One electron is described by a single exponential function, $e^{-\zeta\rho}$, with $\rho$ the distance from its centre. The centre slides from nucleus A (charge 1) towards B (charge 0.5), both fixed 2 bohr apart in a model that represents no real molecule. The exponent $\zeta$ is reoptimized at every shift $\delta$.

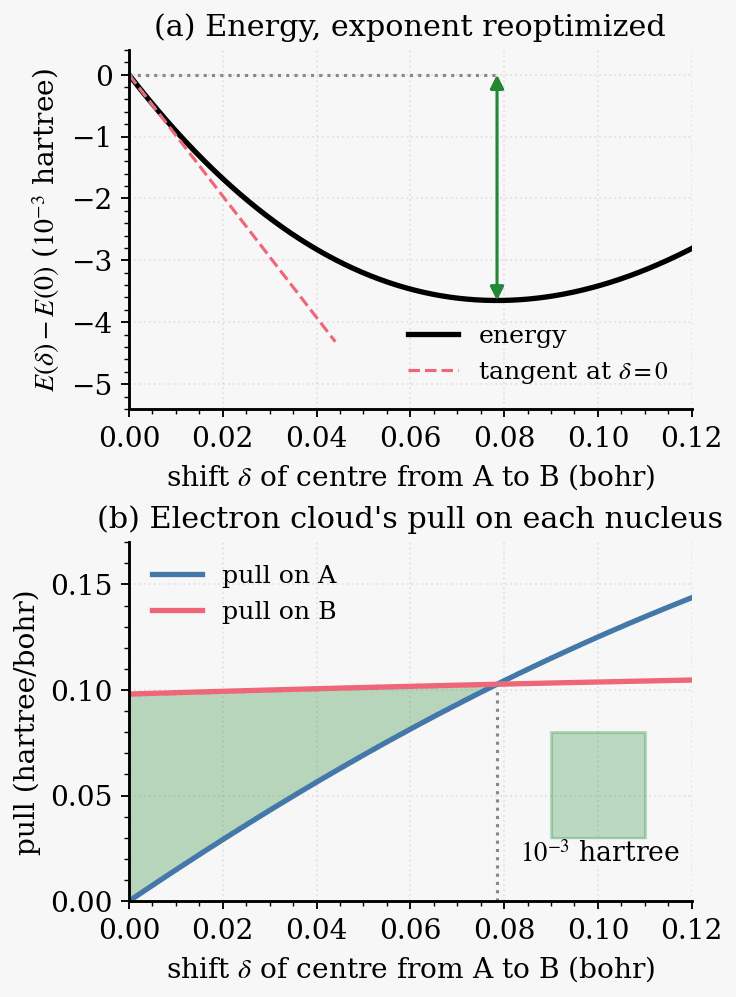

**Ilse:** The green area in (b) isn't an energy gain. Those are forces on nuclei, and the nuclei never move.

**Tendai:** The cloud moves, and the nuclei pull back on it equally hard. I say the area is the arrow in (a).

**Ilse:** But $\zeta$ changes along the way.

**Tendai:** The energy is stationary in $\zeta$ at each shift, so that change adds nothing to the slope.

**Ilse:** Then the areas must match. Show me.

**Tendai:** Use the green rectangle as your unit. Join the region's three corners with straight lines: $\tfrac12\times0.098\times0.078\approx0.0038$ hartree, or 3.8 rectangles. The blue edge bows upwards and trims a little off. Now read the arrow against the axis in (a).

**Ilse:** Just short of 3.8. You're right: the imbalance of the Hellmann–Feynman forces, added up along the shift, is the variational energy gained by letting the centre float.